\section{Small-polaron hopping of a light interstitial}

\subsection{Model and statement of the result}

A hydrogen atom bound at a site of a crystal displaces the host atoms around it and thereby lowers its energy. The atom with its distortion is a self-trapped state, or small polaron. We seek the rate $w$ at which it tunnels from a site $L$ to one specified neighbour $R$ while exchanging phonons with the lattice. The sites are taken to be related by a lattice translation, as are adjacent fourfold hollow sites on the (001) face of a face-centred cubic metal. One state of the atom is kept on each site, its lowest vibrational level. Excited levels, passage over the barrier and coupling to conduction electrons are left out of the model.

The lattice is harmonic, with real mass-weighted normal coordinates $x_q$, momenta $p_q$ and frequencies $\omega_q$. On site $s=L,R$ the atom exerts a constant force $f_q^s$ on mode $q$ and shifts its equilibrium to $x_q^s=f_q^s/\omega_q^2$. By translation symmetry the two relaxed states have the same energy, which we take as zero. The Hamiltonian is
\begin{equation}
H=\sum_{s=L,R}H_s\,|s\rangle\langle s|+J\bigl(|L\rangle\langle R|+|R\rangle\langle L|\bigr),\qquad
H_s=\frac12\sum_q\bigl[p_q^2+\omega_q^2(x_q-x_q^s)^2\bigr],
\label{eq:H}
\end{equation}
where the tunnelling matrix element $J$ is real and independent of the $x_q$. With $d_q=x_q^R-x_q^L$, define the dimensionless couplings and their spectrum,
\begin{equation}
g_q=d_q\sqrt{\frac{\omega_q}{2\hbar}},\qquad G(\omega)=\sum_q g_q^2\,\delta(\omega-\omega_q).
\end{equation}
The modes are extended, so that each $g_q$ tends to zero and $G$ becomes continuous as the crystal grows. The reorganization energy $\lambda$ is the energy of the atom on $R$ with the lattice held in the equilibrium shape that belongs to $L$:
\begin{equation}
\lambda=\frac12\sum_q\omega_q^2d_q^2=\int_0^\infty\hbar\omega\,G(\omega)\,d\omega,\qquad E_a\equiv\frac{\lambda}{4}.
\label{eq:lambda}
\end{equation}

The form of $G$ at low frequency follows from counting powers. The forces exerted by the atom have no resultant and no torque, so a long acoustic wave couples to it through the local strain, contracted with a force-dipole tensor. Strain is proportional to wave number, whence $f_q^s\propto\omega_q$ for a mode of given amplitude. Sites related by a translation have the same tensor, and their forces differ through the phase of the wave. This supplies a second power of the wave number, $f_q^R-f_q^L\propto\omega_q^2$, so that $d_q\propto\omega_q^0$ and $g_q^2\propto\omega_q$. The density of modes, weighted by their squared amplitude at the site, is proportional to $\omega^2$ for bulk waves. The same power holds for Rayleigh surface waves, whose density is proportional to $\omega$ and whose squared amplitude, being inverse to the penetration depth, is also proportional to $\omega$. Hence $G\propto\omega^3$. As a model spectrum we continue this law up to the Debye frequency $\omega_D=k_B\Theta_D/\hbar$ and set $G=0$ above it:
\begin{equation}
G(\omega)=\sigma\omega^3,\qquad \sigma=\frac{20E_a}{\hbar\omega_D^5},
\label{eq:G}
\end{equation}
where Eq.~\eqref{eq:lambda} has fixed $\sigma$.

Before the hop the lattice is in thermal equilibrium about site $L$. Write $\beta=1/k_BT$ and $n(\omega)=1/(e^{\beta\hbar\omega}-1)$. Both derivations meet the Debye--Waller exponent
\begin{equation}
S=\int_0^\infty G(\omega)\,[2n(\omega)+1]\,d\omega .
\label{eq:S}
\end{equation}
For $T\ll\Theta_D$ its thermal part can be integrated to infinity, and $\int_0^\infty x^3dx/(e^x-1)=\pi^4/15$ gives
\begin{equation}
S=S_0+\frac{\eta}{15},\qquad S_0=\frac{5E_a}{\hbar\omega_D},\qquad
\eta=2\sigma\Bigl(\frac{\pi k_BT}{\hbar}\Bigr)^4 .
\label{eq:Slow}
\end{equation}

The Flynn--Stoneham result consists of two limits. At high temperature the rate is activated,
\begin{equation}
w=\frac{J^2}{\hbar}\Bigl(\frac{\pi}{4E_ak_BT}\Bigr)^{1/2}e^{-E_a/k_BT},
\label{eq:high}
\end{equation}
and at low temperature it follows a power law,
\begin{equation}
w=\frac{32\pi^7}{21}\,\frac{J^2}{\hbar^2\omega_D}\Bigl(\frac{20E_a}{\hbar\omega_D}\Bigr)^2e^{-5E_a/\hbar\omega_D}\Bigl(\frac{T}{\Theta_D}\Bigr)^7 .
\label{eq:low}
\end{equation}

\subsection{First derivation: the lattice correlation function}

\paragraph{The rate as a time integral.}
Let $|i\rangle$ and $|f\rangle$ be eigenstates of $H_L$ and $H_R$, and let $P_i$ be the thermal weight of $|i\rangle$. We insert the Fourier representation of the delta function in the golden rule and sum over the complete set $|f\rangle$:
\begin{equation}
\frac{2\pi J^2}{\hbar}\sum_{i,f}P_i\,|\langle f|i\rangle|^2\,\delta(E_f-E_i)
=\frac{J^2}{\hbar^2}\int_{-\infty}^{\infty}C(t)\,dt,\qquad
C(t)=\bigl\langle e^{iH_Lt/\hbar}e^{-iH_Rt/\hbar}\bigr\rangle .
\label{eq:golden}
\end{equation}
The brackets denote the thermal average with $H_L$. In terms of the phonon operators $b_q$ of $H_L$, the translation of every $x_q$ by $d_q$ is
\begin{equation}
D=\exp\sum_q g_q(b_q^\dagger-b_q),\qquad H_R=DH_LD^\dagger .
\end{equation}
Therefore $C(t)=\langle D(t)D^\dagger\rangle$, where $D(t)$ follows from $D$ on replacing $b_q$ by $b_qe^{-i\omega_qt}$.

The average factorizes over modes. For one mode the product to be averaged is $e^Ue^V$, with $U=g(b^\dagger e^{i\omega t}-be^{-i\omega t})$ and $V=-g(b^\dagger-b)$. The commutator $[U,V]=-2ig^2\sin\omega t$ is a number, so the Baker--Campbell--Hausdorff formula gives
\begin{equation}
e^Ue^V=e^{-ig^2\sin\omega t}\,e^{\alpha b^\dagger-\alpha^*b},\qquad \alpha=g(e^{i\omega t}-1).
\end{equation}
By Bloch's identity for a thermal oscillator, the last exponential has the average $\exp[-|\alpha|^2(n+\frac12)]$, and $|\alpha|^2=2g^2(1-\cos\omega t)$. Multiplying the factors of all modes, we obtain
\begin{equation}
C(t)=e^{-S+\phi(t)},\qquad
\phi(t)=\int_0^\infty G(\omega)\bigl[(n+1)e^{-i\omega t}+n\,e^{i\omega t}\bigr]d\omega .
\label{eq:C}
\end{equation}

For a continuous spectrum $\phi$ vanishes as $|t|\to\infty$, and $C$ tends to the constant $e^{-S}$. This constant contributes to Eq.~\eqref{eq:golden} a delta function of the energy difference between the sites, the zero-phonon line. It describes coherent tunnelling, with unchanged phonon numbers and the reduced matrix element $\tilde J=Je^{-S/2}$. The phonon-assisted rate $w$ is what remains after it is subtracted.

Since the spectrum is bounded, $\phi$ is an entire function of $t$, and we may move the contour to $t=\tau-i\beta\hbar/2$ with $\tau$ real. Both $(n+1)e^{-\beta\hbar\omega/2}$ and $ne^{\beta\hbar\omega/2}$ equal $1/[2\sinh(\beta\hbar\omega/2)]$, so the integrand becomes real and even:
\begin{equation}
w=\frac{J^2}{\hbar^2}\,e^{-S}\int_{-\infty}^{\infty}\bigl[e^{\psi(\tau)}-1\bigr]d\tau,\qquad
\psi(\tau)=\int_0^\infty\frac{G(\omega)\cos\omega\tau}{\sinh(\beta\hbar\omega/2)}\,d\omega .
\label{eq:master}
\end{equation}
The two limits correspond to large and small $\psi(0)$.

\paragraph{High temperature.}
The function $\psi$ has its greatest value at $\tau=0$, where $\psi\simeq\psi(0)-\kappa\tau^2/2$. For $\psi(0)\gg1$, Laplace's method replaces the integrand by a Gaussian. With $2n+1=\coth(\beta\hbar\omega/2)$ and $\coth z-1/\sinh z=\tanh(z/2)$, the result is
\begin{equation}
w=\frac{J^2}{\hbar^2}\sqrt{\frac{2\pi}{\kappa}}\,
\exp\Bigl[-\int_0^\infty G(\omega)\tanh\frac{\beta\hbar\omega}{4}\,d\omega\Bigr],\qquad
\kappa=\int_0^\infty\frac{\omega^2G(\omega)\,d\omega}{\sinh(\beta\hbar\omega/2)} .
\label{eq:saddle}
\end{equation}
For $T\gg\Theta_D$ the hyperbolic functions can be replaced by their arguments. By Eq.~\eqref{eq:lambda} the integral in the exponent becomes $\beta\lambda/4=E_a/k_BT$, and $\kappa$ becomes $2\lambda k_BT/\hbar^2=8E_ak_BT/\hbar^2$. The prefactor is then $(J^2/\hbar)(\pi/4E_ak_BT)^{1/2}$, which establishes Eq.~\eqref{eq:high}.

In this limit the spectrum \eqref{eq:G} gives $\psi(0)=40E_ak_BT/[3(\hbar\omega_D)^2]$. The cubic terms of the two hyperbolic functions add to the logarithm of Eq.~\eqref{eq:saddle} the correction
\begin{equation}
\Delta=\frac{5}{336}\Bigl(\frac{\Theta_D}{T}\Bigr)^2\Bigl(1+\frac{E_a}{k_BT}\Bigr).
\label{eq:corr}
\end{equation}

\paragraph{Low temperature.}
For $T\ll\Theta_D$ the hyperbolic sine cuts off the integral for $\psi$ well below $\omega_D$, and the law $G=\sigma\omega^3$ can be continued to infinity. We start from the Fourier integral
\begin{equation}
\int_0^\infty\frac{\sin\omega\tau}{\sinh(\beta\hbar\omega/2)}\,d\omega=\frac{\pi}{\beta\hbar}\,y,\qquad
y=\tanh\frac{\pi\tau}{\beta\hbar},
\end{equation}
and differentiate three times with respect to $\tau$, using $dy/d\tau=(\pi/\beta\hbar)(1-y^2)$. This gives
\begin{equation}
\psi(\tau)=\eta\,(1-y^2)(1-3y^2),
\end{equation}
so that $\psi(0)$ is the parameter $\eta$ of Eq.~\eqref{eq:Slow}. Expanding the exponential in Eq.~\eqref{eq:master} and taking $y$ as the variable of integration, we find
\begin{equation}
w=\frac{J^2e^{-S}}{\pi\hbar k_BT}\sum_{m=1}^{\infty}\frac{\eta^m}{m!}\,I_m,\qquad
I_m=\int_{-1}^{1}(1-y^2)^{m-1}(1-3y^2)^m\,dy .
\end{equation}
The term of order $m$ contains $m$ factors of $G$ and describes processes involving $m$ phonons. The integrals are those of polynomials: $I_1=0$, $I_2=16/21$ and $I_3/I_2=32/55$. The series therefore begins with two phonons, and the three-phonon term is smaller by the factor $\eta I_3/3I_2$. Combining this with $e^{-S}\simeq e^{-S_0}(1-\eta/15)$ yields
\begin{equation}
w=\frac{32}{21}\,\frac{J^2}{\hbar^2}\,e^{-S_0}\sigma^2\Bigl(\frac{\pi k_BT}{\hbar}\Bigr)^7
\Bigl[1+\frac{7}{55}\,\eta+O(\eta^2)\Bigr].
\label{eq:series}
\end{equation}
With $\sigma$ from Eq.~\eqref{eq:G} and $\eta\ll1$, this is Eq.~\eqref{eq:low}.

\subsection{Second derivation: counting the elementary events}

The second route identifies the event that transfers the atom in each regime and computes how often it occurs. At high temperature the event is a crossing of the two site levels. At low temperature it is the scattering of a phonon.

\paragraph{Level crossings.}
Let the lattice move classically under $H_L$, and put $u_q=x_q-x_q^L$. The energy gap between the two electronic-ground-state configurations, atom on $R$ and atom on $L$, is linear in the displacements:
\begin{equation}
X=H_R-H_L=\lambda-\sum_q\omega_q^2d_qu_q .
\end{equation}
A transfer at fixed lattice coordinates and momenta conserves energy on the plane $X=0$, which serves as the dividing surface of transition-state theory. Minimizing the elastic energy $\frac12\sum_q\omega_q^2u_q^2$ on this plane with a Lagrange multiplier $\mu$ gives $u_q=\mu d_q$. The constraint reads $\lambda-2\mu\lambda=0$, so $\mu=1/2$. The cheapest coincidence of the levels thus lies halfway between the two relaxed configurations, and it costs $\lambda/4=E_a$.

In classical equilibrium the $u_q$ and $p_q$ are independent Gaussian variables, with variances $k_BT/\omega_q^2$ and $k_BT$. The gap is then Gaussian with mean $\lambda$ and variance $k_BT\sum_q\omega_q^2d_q^2=2\lambda k_BT$. Its probability density is
\begin{equation}
W(X)=\frac{1}{\sqrt{4\pi\lambda k_BT}}\exp\Bigl[-\frac{(X-\lambda)^2}{4\lambda k_BT}\Bigr].
\end{equation}
Its rate of change, $\dot X=-\sum_q\omega_q^2d_qp_q$, is a combination of the momenta and hence independent of $X$. It is Gaussian with zero mean and variance
\begin{equation}
v^2=2\lambda k_BT\,\bar\omega^2,\qquad
\bar\omega^2=\frac{\int\omega^3G\,d\omega}{\int\omega\,G\,d\omega}=\frac57\,\omega_D^2 .
\end{equation}
The number of crossings per unit time, counted in both directions, is the equilibrium flux
\begin{equation}
\nu=\bigl\langle\delta(X)\,|\dot X|\bigr\rangle=W(0)\,v\sqrt{\frac{2}{\pi}}=\frac{\bar\omega}{\pi}\,e^{-E_a/k_BT}.
\end{equation}

Suppose that $X$ varies linearly in time during a passage. The Landau--Zener formula then gives the probability that the atom changes site,
\begin{equation}
P(\dot X)=1-\exp\Bigl(-\frac{2\pi J^2}{\hbar|\dot X|}\Bigr).
\end{equation}
Its size at thermal speeds is set by $\gamma=2\pi J^2/\hbar v$, and we take $\gamma\ll1$. The atom then stays on $L$ in most passages, so the lattice returns through the plane and crossings in both directions contribute. Adding their probabilities, with $P\simeq2\pi J^2/\hbar|\dot X|$, we obtain
\begin{equation}
w=W(0)\,\bigl\langle|\dot X|\,P(\dot X)\bigr\rangle=\frac{2\pi J^2}{\hbar}\,W(0)
=\frac{J^2}{\hbar}\Bigl(\frac{\pi}{\lambda k_BT}\Bigr)^{1/2}e^{-\lambda/4k_BT}.
\end{equation}
With $\lambda=4E_a$ this is Eq.~\eqref{eq:high}. The speed has cancelled, because the flux is proportional to $|\dot X|$ and the probability of transfer to its inverse. This is why no phonon frequency appears in the prefactor. Written as $w=\sqrt{\pi/2}\,\gamma\,\nu$, the rate is the crossing frequency times a mean transmission probability.

\paragraph{Phonon scattering.}
At low temperature we follow the phonon numbers $n_q$ of individual lattice states. The matrix element of a hop is $J$ times a product of overlaps, one for each mode, between oscillator functions $\chi_n$ whose centres differ by $d_q$. Since each $d_q$ is small, we expand $\chi_{n'}(x-d)$ in a Taylor series to second order. The derivative acts as
\begin{equation}
d\,\frac{\partial\chi_n}{\partial x}=g\bigl(\sqrt n\,\chi_{n-1}-\sqrt{n+1}\,\chi_{n+1}\bigr),
\end{equation}
and orthonormality gives the leading terms
\begin{equation}
\langle n+1|n\rangle=-g\sqrt{n+1},\qquad
\langle n-1|n\rangle=g\sqrt n,\qquad
\langle n|n\rangle=1-\tfrac12g^2(2n+1).
\end{equation}
Here the bra is centred on $R$ and the ket on $L$. A change of one mode by two quanta has a probability of order $g^4$, whose sum over modes vanishes for a large crystal.

The modes that keep their phonon numbers contribute to the squared matrix element the factor
\begin{equation}
\prod_q\bigl[1-g_q^2(2n_q+1)\bigr]\longrightarrow\exp\Bigl[-\sum_qg_q^2(2n_q+1)\Bigr]=e^{-S}.
\end{equation}
The sum consists of many small independent terms and may therefore be replaced by its thermal mean, Eq.~\eqref{eq:S}. Omitting the few modes that do change leaves it unaltered in the same limit.

Now sort the processes by the number of phonons involved. The process with none is the coherent tunnelling excluded from $w$. Between levels of equal energy a single phonon must have zero frequency, and its weight $Gn\simeq\sigma\omega^2k_BT/\hbar$ vanishes there. Emission of two phonons, or absorption of two, cannot conserve energy. The first process allowed is the absorption of a phonon $q$ together with the emission of a phonon $q'$ of the same frequency. Its squared matrix element is $J^2e^{-S}g_q^2g_{q'}^2\,n_q(n_{q'}+1)$.

Each ordered pair $(q,q')$ leads to a different final state, and different modes have independent occupations. Summing the transition rates over the pairs gives
\begin{equation}
w=\frac{2\pi J^2}{\hbar}\,e^{-S}\sum_{q,q'}g_q^2g_{q'}^2\,n(\omega_q)\,[n(\omega_{q'})+1]\,\delta(\hbar\omega_q-\hbar\omega_{q'})
=\frac{2\pi J^2}{\hbar^2}\,e^{-S}\int_0^\infty G^2\,n(n+1)\,d\omega .
\label{eq:raman}
\end{equation}
We insert $G=\sigma\omega^3$, put $x=\beta\hbar\omega$, and extend the integral to infinity for $T\ll\Theta_D$. Since $n(n+1)=\sum_{l\ge1}l\,e^{-lx}$,
\begin{equation}
\int_0^\infty x^6\,n(n+1)\,dx=6!\sum_{l=1}^{\infty}\frac{1}{l^6}=\frac{16\pi^6}{21}.
\end{equation}
With $S\simeq S_0$ the rate is
\begin{equation}
w=\frac{32\pi^7}{21}\,\frac{J^2}{\hbar^2}\,e^{-S_0}\sigma^2\Bigl(\frac{k_BT}{\hbar}\Bigr)^7,
\end{equation}
which is again Eq.~\eqref{eq:low}. Each of the two phonons supplies three powers of $T$ through $G$, and the one frequency integral left by energy conservation supplies the seventh. In a process of higher order the absorbed phonons are thermal and the emitted ones share their energy. Each further phonon therefore brings a factor of order $\sigma(k_BT/\hbar)^4$, which is small when $\eta$ is small.

\subsection{What each route assumes}

\paragraph{Common premises.}
Both routes use the Hamiltonian \eqref{eq:H}: one level per site, equal site energies, a constant $J$, and a harmonic lattice whose equilibrium positions, but not frequencies, depend on the site. Both require the lattice to regain equilibrium between hops, so that successive hops start from the same distribution.

The high-temperature law contains the spectrum through $\lambda$ alone. The seventh power requires in addition that $G\propto\omega^3$ at low frequency, which followed from the equality of the two force-dipole tensors. If the sites have equal energies but differently oriented tensors, then $f_q^R-f_q^L\propto\omega_q$ and $G\propto\omega$. Equation~\eqref{eq:raman} then gives $T^3$, and the one-phonon weight $Gn$ tends at zero frequency to a finite value proportional to $T$. The expressions for $\sigma$ and $S_0$ in terms of $E_a$ rest on the further assumption that the cubic law holds up to $\omega_D$.

\paragraph{The first route.}
The correlation function treats the lattice quantum mechanically and includes all numbers of phonons, so Eq.~\eqref{eq:master} connects the two limits. It is of second order in $J$ from the outset and does not itself supply a bound on $J$. Equation~\eqref{eq:saddle} requires $\psi(0)\gg1$. Its reduction to Eq.~\eqref{eq:high} uses $T\gg\Theta_D$ and $\Delta\ll1$, and the condition on $\psi(0)$ then reads $E_ak_BT\gg(\hbar\omega_D)^2$. The power law requires $T\ll\Theta_D$ and $\eta\ll1$, with the first correction given by Eq.~\eqref{eq:series}.

\paragraph{The second route.}
The crossing argument assumes classical lattice motion, for which we take $T\gg\Theta_D$. It also assumes that the gap varies linearly in time during a passage and that successive passages add in probability, without interference. It starts from a transfer probability valid to all orders in $J$, and so yields the explicit condition $\gamma\ll1$ for a rate proportional to $J^2$. 

The scattering argument shares the golden rule with the first route, but applies it to individual states and uses neither the operator average nor the contour shift. It stops at two phonons and so requires $\eta\ll1$. The two arguments of the second route do not cover the temperatures between their ranges.

\paragraph{The zero-phonon line.}
Both routes leave coherent tunnelling out of $w$. For $w$ to be the total rate of transfer, that channel must be suppressed. Let the site energies differ by a static offset $\varepsilon$ with $\tilde J\ll\varepsilon\ll k_BT$. By the Rabi formula for two levels, the probability of coherent transfer is then at most $4\tilde J^2/(\varepsilon^2+4\tilde J^2)$. The offset also opens the one-phonon channel at $\omega=\varepsilon/\hbar$, whose rate follows from the overlaps above:
\begin{equation}
w_1\simeq\frac{2\pi\tilde J^2}{\hbar^2}\,\frac{\sigma\varepsilon^2k_BT}{\hbar^3},\qquad
\frac{w_1}{w}=\frac{21}{8\pi^2\eta}\Bigl(\frac{\varepsilon}{k_BT}\Bigr)^2 .
\end{equation}
The $T^7$ law thus describes the total transfer in the window $\tilde J\ll\varepsilon\ll k_BT\sqrt\eta$.

\paragraph{The conditions in a model of H on Cu(001).}
Take the Debye temperature of bulk copper, $\Theta_D=343$~K (compiled value, listed by Wikipedia), so that $\hbar\omega_D=29.6$~meV. Assume $E_a=40$~meV and $J=0.01$~meV. The numbers that follow belong to this model and not to the real surface. They include $S_0=6.77$ and, at zero temperature, $\tilde J=3.4 \times 10^{-4}$~meV.

At $10$~K, where $\eta=0.0038$, Eq.~\eqref{eq:low} gives $w=0.36$~s$^{-1}$. At $20$~K, where $\eta=0.061$, it gives $w=46$~s$^{-1}$. At the latter temperature $k_BT\sqrt\eta=0.43$~meV, more than a hundred times $\tilde J$, so the window for the offset is open.

Define the crossover temperature as that at which $w$ equals the rate of passage over the barrier. For the latter assume $w_b=\nu_0e^{-V_b/k_BT}$, with $\nu_0=1.0 \times 10^{13}$~s$^{-1}$ and $V_b=200$~meV. The rates, in s$^{-1}$, are as follows.
\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $\psi(0)$ & Eq.~\eqref{eq:saddle} & Eq.~\eqref{eq:high} & $w_b$\\
\hline
$100$ & $4.0$ & $1.59 \times 10^{5}$ & $6.99 \times 10^{4}$ & $830$\\
$150$ & $7.0$ & $3.60 \times 10^{5}$ & $2.68 \times 10^{5}$ & $1.9 \times 10^{6}$\\
$350$ & $18$ & $1.06 \times 10^{6}$ & $1.03 \times 10^{6}$ & $1.3 \times 10^{10}$\\
\hline
\end{tabular}
\end{center}
At $350$~K we have $\gamma=2.6 \times 10^{-7}$ and $\Delta=0.033$, so the crossings are weak and Eq.~\eqref{eq:high} is close to Eq.~\eqref{eq:saddle}. With $w$ taken from Eq.~\eqref{eq:saddle}, however, the crossover lies between $100$ and $150$~K, below $\Theta_D$. Where tunnelling is the faster channel in this model, the lattice is therefore not classical: at $100$~K, Eq.~\eqref{eq:saddle} exceeds the activated law \eqref{eq:high} by a factor of $2.3$.

The steeply rising rate $w_b$ overtakes $w$ well below $\Theta_D$, as the plot of the three rates against temperature shows for $E_a=40$~meV, $J=0.01$~meV and $V_b=200$~meV. The activated law \eqref{eq:high} lies below Eq.~\eqref{eq:saddle} and approaches it on heating, but near $\Theta_D$, where the two nearly coincide, passage over the barrier is already faster by about four orders of magnitude.

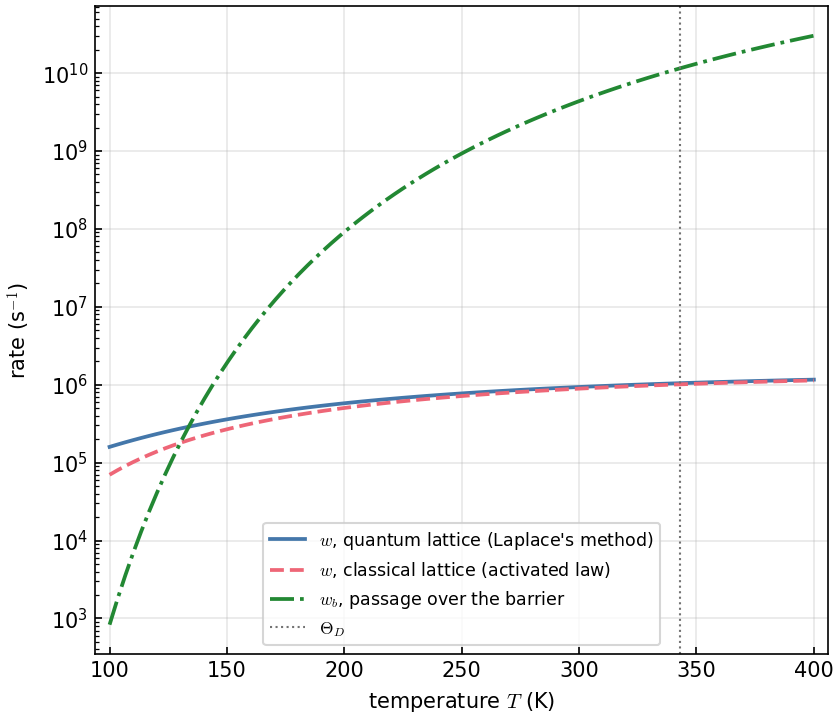

